\section*{Humidity exponent of leakage through a BET water film}

\subsection*{Problem}

Two conductors on a model alumina substrate are held at a constant voltage $V$ and a constant temperature. Water adsorbs on the gap between them and carries the leakage current. The relative humidity enters as a fraction, $x=p/p_0$ with $0<x<1$, where $p$ is the vapour pressure and $p_0$ its saturation value. The premises are as follows.

\begin{itemize}
\item The film follows the infinite-layer BET model with constant $C>0$. The coverage $\theta$ is the adsorbed amount divided by the amount in one complete monolayer.
\item The sheet conductance is $G=G_1\theta^m$ with $m>0$, where $G_1$ is its value at $\theta=1$.
\item $C$, $m$ and $G_1$ do not depend on $x$.
\item Failure occurs when a fixed charge $Q_f$ has passed through the film.
\end{itemize}

The setting has the assumed values $C=100$ and $m=2$, and the humidity is 30\,\% RH, so $x_0=0.30$. All numerical results below belong to this model. Find the local humidity exponent, its limits in $x$, $C$ and $m$, the crossovers between them, and the consequence for a Peck extrapolation.

\subsection*{(a) Dimensional analysis (3 marks)}

The conductances $G$ and $G_1$ share the unit siemens, and the pressures $p$ and $p_0$ share the unit pascal. The remaining parameters $C$ and $m$ are pure numbers. The relation between them therefore has the form
\begin{equation}
\frac{G}{G_1}=\Phi(x,C,m).
\end{equation}
The local humidity exponent is defined as
\begin{equation}
n=\frac{\partial\ln G}{\partial\ln x}.
\label{def}
\end{equation}
The scale $G_1$ cancels in the logarithmic derivative, so $n$ depends on $x$, $C$ and $m$ alone. Since $\ln G=\ln G_1+m\ln\theta$ and $\theta$ does not contain $m$,
\begin{equation}
n=m\,g(x,C),\qquad g=\frac{\partial\ln\theta}{\partial\ln x}.
\end{equation}

For a gap of length $L$ and width $w$ the current is $VGw/L$. The time to failure is
\begin{equation}
t_f=\frac{Q_fL}{VwG_1}\,\theta^{-m}.
\label{life}
\end{equation}
Its unit is coulomb per volt-siemens, which is the second. At fixed temperature and voltage Peck's law reads $t_f\propto x^{-n}$ with constant $n$. Equation (\ref{life}) gives $-\partial\ln t_f/\partial\ln x=mg$, so the exponent in (\ref{def}) is also the local Peck exponent.

\subsection*{(b) The exponent (4 marks)}

In the BET model the fraction of sites that carry $j\ge1$ layers is $Cx^j$ times the fraction of bare sites. Hence
\begin{equation}
\theta=\frac{C\sum_{j\ge1}jx^j}{1+C\sum_{j\ge1}x^j}
=\frac{Cx}{(1-x)\,[1+(C-1)x]},
\label{bet}
\end{equation}
where the sums are $x/(1-x)^2$ and $x/(1-x)$. Taking the logarithm and differentiating with respect to $\ln x$ gives
\begin{equation}
g=1+\frac{x}{1-x}-\frac{(C-1)x}{1+(C-1)x}
=\frac{1}{1-x}-\frac{(C-1)x}{1+(C-1)x}.
\end{equation}
Combining the first and last terms of the middle expression yields a sum of two positive terms:
\begin{equation}
\boxed{\,n=m\left[\frac{x}{1-x}+\frac{1}{1+(C-1)x}\right]\,}
\label{main}
\end{equation}
The first term grows with humidity and does not contain $C$. It is called the multilayer term below. The second is the first-layer term, and it carries the whole dependence on $C$.

At the setting, $\theta=1.40$ and $g=0.461$, so $n=0.922$. The multilayer term contributes 0.429 to $g$ and the first-layer term 0.0326.

\subsection*{(c) Small and large humidity (4 marks)}

\textbf{Dry limit.} For $x\to0$ at fixed $C$, the two terms expand as $x+O(x^2)$ and $1-(C-1)x+O(x^2)$. Their sum is
\begin{equation}
\frac nm=1-(C-2)x+O(x^2).
\label{dry}
\end{equation}
The limit $n=m$ corresponds to Henry's law, $\theta\simeq Cx$. The leading correction lowers the exponent for $C>2$ and raises it for $C<2$.

For $C>2$ the expansion of the first-layer term in powers of $x$ converges for $(C-1)x<1$. At the setting $(C-1)x_0=29.7$, which exceeds 1, so the dry series cannot be used there.

\textbf{Wet limit.} Put $\varepsilon=1-x$. Then $x/(1-x)=1/\varepsilon-1$, and the first-layer term is $1/[C-(C-1)\varepsilon]$. For $\varepsilon\to0$,
\begin{equation}
\frac nm=\frac1\varepsilon-\left(1-\frac1C\right)+\frac{C-1}{C^2}\,\varepsilon+O(\varepsilon^2).
\label{wet}
\end{equation}
The exponent diverges at saturation as $m/(1-x)$, with an amplitude independent of $C$. The leading correction is a constant. At the setting the three displayed terms sum to 0.446, against the full $g=0.461$.

\subsection*{(d) Small and large BET constant (4 marks)}

The first-layer term can be written as $1/(1-x+Cx)$. Its two contributions are equal at
\begin{equation}
C_x=\frac{1-x}{x},
\end{equation}
which is the crossover in $C$ at fixed humidity.

\textbf{Weak binding, $C\ll C_x$.} Expansion in $C/C_x$ gives
\begin{equation}
\frac nm=\frac{1+x}{1-x}-\frac{Cx}{(1-x)^2}+O(C^2).
\end{equation}

\textbf{Strong binding, $C\gg C_x$.} Expansion in $C_x/C$ gives
\begin{equation}
\frac nm=\frac{x}{1-x}+\frac{1}{Cx}+O(C^{-2}).
\label{strong}
\end{equation}

At 30\,\% RH the crossover is $C_x=2.33$, and $C/C_x=42.9$. The setting lies on the strong-binding side. Equation (\ref{strong}) without its remainder gives $g=0.462$, which differs from the full value by 0.16\,\%.

The relative sensitivity to $C$ follows from (\ref{main}):
\begin{equation}
\frac{\partial\ln n}{\partial\ln C}=-\frac{Cx}{g\,[1+(C-1)x]^2}.
\end{equation}
Its value at the setting is −0.0690. A small relative error in $C$ therefore enters $n$ multiplied by this factor, while a relative error in $m$ enters with factor 1.

\subsection*{(e) Crossovers in humidity (6 marks)}

\textbf{End of Henry's law.} For $C>2$ the first-layer term falls to one half at
\begin{equation}
x_H=\frac1{C-1}.
\end{equation}

\textbf{Minimum of the exponent.} Differentiation of (\ref{main}) gives
\begin{equation}
\frac{\partial g}{\partial x}=\frac1{(1-x)^2}-\frac{C-1}{[1+(C-1)x]^2}.
\label{slope}
\end{equation}
For $C\le1$ the subtracted term is not positive, so the slope is positive. For $1<C\le2$ the subtracted term is below 1 and the first term is above 1, so the slope is again positive. For $C>2$ the slope vanishes where $1+(C-1)x=\sqrt{C-1}\,(1-x)$, that is at
\begin{equation}
x_*=\frac{\sqrt{C-1}-1}{\sqrt{C-1}\,(\sqrt{C-1}+1)},\qquad
g(x_*)=\frac{2\sqrt{C-1}}{C}.
\label{min}
\end{equation}
The value follows from $x_*/(1-x_*)=(\sqrt{C-1}-1)/C$ and $1/[1+(C-1)x_*]=(\sqrt{C-1}+1)/C$. Both terms of $g$ are convex for $C>1$, so the stationary point is the minimum.

\textbf{Equal terms.} The multilayer and first-layer terms are equal when $(C-1)x^2+2x-1=0$. The root in $0<x<1$ is
\begin{equation}
x_c=\frac1{1+\sqrt C},\qquad g(x_c)=\frac2{\sqrt C}.
\end{equation}
There $1-x_c=\sqrt C\,x_c$ and $1+(C-1)x_c=\sqrt C$. Substitution in (\ref{bet}) gives $\theta=1$, so the two terms exchange dominance at $\theta=1$.

\textbf{Return to $n=m$.} Setting $g=1$ in (\ref{main}) and discarding the root $x=0$ gives, for $C>2$,
\begin{equation}
x_1=\frac{C-2}{2(C-1)}=\frac12-\frac1{2(C-1)}.
\end{equation}
Between 0 and $x_1$ the exponent is below $m$. Above $x_1$ it is larger than $m$.

\textbf{Scaling form.} For large $C$ the minimum is resolved by the variable $X=x\sqrt C$. With $X$ fixed,
\begin{equation}
\sqrt C\,\frac nm=X+\frac1X+\frac1{\sqrt C}\left(X^2-\frac1{X^2}\right)+O(C^{-1}).
\label{scale}
\end{equation}
The multilayer term supplies $X+X^2/\sqrt C$, and the first-layer term supplies $1/X-1/(X^2\sqrt C)$. The leading form has its minimum 2 at $X=1$. The smallest exponent thus scales as $2m/\sqrt C$, at a humidity that scales as $1/\sqrt C$. The Henry crossover scales as $1/C$, and $x_1$ tends to $1/2$.

The values for the model substrate are:

\begin{center}
\begin{tabular}{lcccc}
Point & RH (\%) & $\theta$ & $n/m$ & $n$\\
\hline
$x_H$ & 1.01 & 0.510 & 0.510 & 1.02\\
$x_*$ & 8.21 & 0.980 & 0.199 & 0.398\\
$x_c$ & 9.09 & 1 & 0.200 & 0.400\\
$x_0$ & 30 & 1.40 & 0.461 & 0.922\\
$x_1$ & 49.5 & 1.96 & 1 & 2
\end{tabular}
\end{center}

The setting lies between $x_c$ and $x_1$. The multilayer term is the larger one, and the exponent is still below $m$.

The scaled exponent $n/m$ falls from its Henry value to a shallow minimum just below $x_c$, where its two terms cross, and then climbs steeply towards saturation. The curves show (\ref{main}) and its two terms separately against humidity for $C=100$, with $x_c$ and the setting $x_0$ marked. At $x_0$ the full exponent already runs close to the multilayer term.

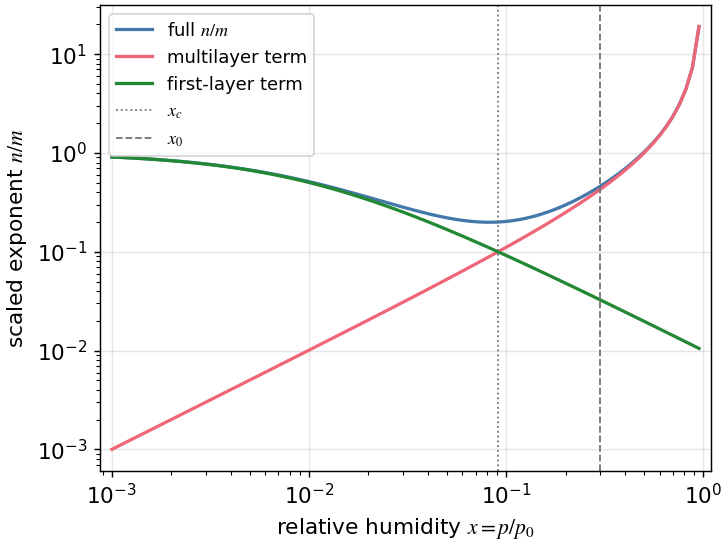

\subsection*{(f) Small and large conductance power (4 marks)}

The exponent is proportional to $m$ and has no correction of higher order in $m$. The conductance itself does have two regimes, because
\begin{equation}
\frac G{G_1}=e^{m\ln\theta}=1+m\ln\theta+\frac{(m\ln\theta)^2}{2}+\dots
\end{equation}
For $m|\ln\theta|\ll1$ the conductance stays near $G_1$, with the linear term as leading correction. For $m|\ln\theta|\gg1$ it is exponentially large in $m$ if $\theta>1$ and exponentially small if $\theta<1$. The crossover is
\begin{equation}
m_\theta=\frac1{|\ln\theta|},\qquad \theta\ne1.
\end{equation}
At the setting $m_\theta=3.00$. A separate threshold is $n=1$, above which leakage rises locally faster than in proportion to humidity. It requires $m>1/g$, which is 2.17 at 30\,\% RH. The assumed $m=2$ lies below both values.

\subsection*{(g) Range of a constant Peck exponent (5 marks)}

A constant exponent on an interval would require (\ref{slope}) to vanish throughout it. For $C\le2$ the slope is positive, and for $C>2$ it vanishes at the single point $x_*$. No humidity interval therefore has a constant exponent.

Let $u=\ln(x/x_0)$. Expansion about the setting gives
\begin{equation}
\ln\frac{G(x)}{G(x_0)}=n\,u+\frac{ms}{2}\,u^2+O(u^3),
\end{equation}
\begin{equation}
s=x_0\left.\frac{\partial g}{\partial x}\right|_{x_0}
=\frac{x_0}{(1-x_0)^2}-\frac{(C-1)x_0}{[1+(C-1)x_0]^2}.
\end{equation}
If an error $\delta$ in $\ln G$ is tolerated, the quadratic term sets the leading-order width
\begin{equation}
u_\delta=\sqrt{\frac{2\delta}{m|s|}},\qquad s\ne0.
\end{equation}
The width shrinks as $m^{-1/2}$. At the setting $s=0.581$. With an assumed tolerance $\delta=0.02$ the width is $u_\delta=0.186$, which reaches from 30\,\% up to 36.1\,\% RH. The full isotherm gives an error of 0.0228 in $\ln G$ at that upper end.

\textbf{Extrapolation from a stress test.} Let the test run at 85\,\% RH, $x_s=0.85$, with the same premises. Equation (\ref{life}) gives
\begin{equation}
\frac{t_f(x_0)}{t_f(x_s)}=\left[\frac{\theta(x_s)}{\theta(x_0)}\right]^m
=\left(\frac{x_s}{x_0}\right)^{\bar n},\qquad
\bar n=\frac{1}{\ln(x_s/x_0)}\int_{x_0}^{x_s}n\,\frac{dx}{x}.
\end{equation}
The exponent that connects the two humidities is thus the logarithmic mean of the local one. Since $x_0>x_*$, the local exponent rises across the interval, and $n(x_0)<\bar n<n(x_s)$.

The three values are $n(x_0)=0.922$, $\bar n=3.00$ and $n(x_s)=11.4$. The isotherm predicts a lifetime gain of 1.36 decades between test and setting. The local exponent at the test humidity, held constant, would predict 5.14 decades. The local exponent at the setting, held constant, would predict 0.417 decades. The first substitution overstates the lifetime at $x_0$ inferred from the test, and the second understates it.

\subsection*{Final answer}

The local exponent is (\ref{main}). For the model alumina substrate at 30\,\% RH it is
\begin{equation}
n=0.461\,m,
\end{equation}
which equals 0.922 for the assumed $m=2$. The local Peck exponent of this film depends on humidity.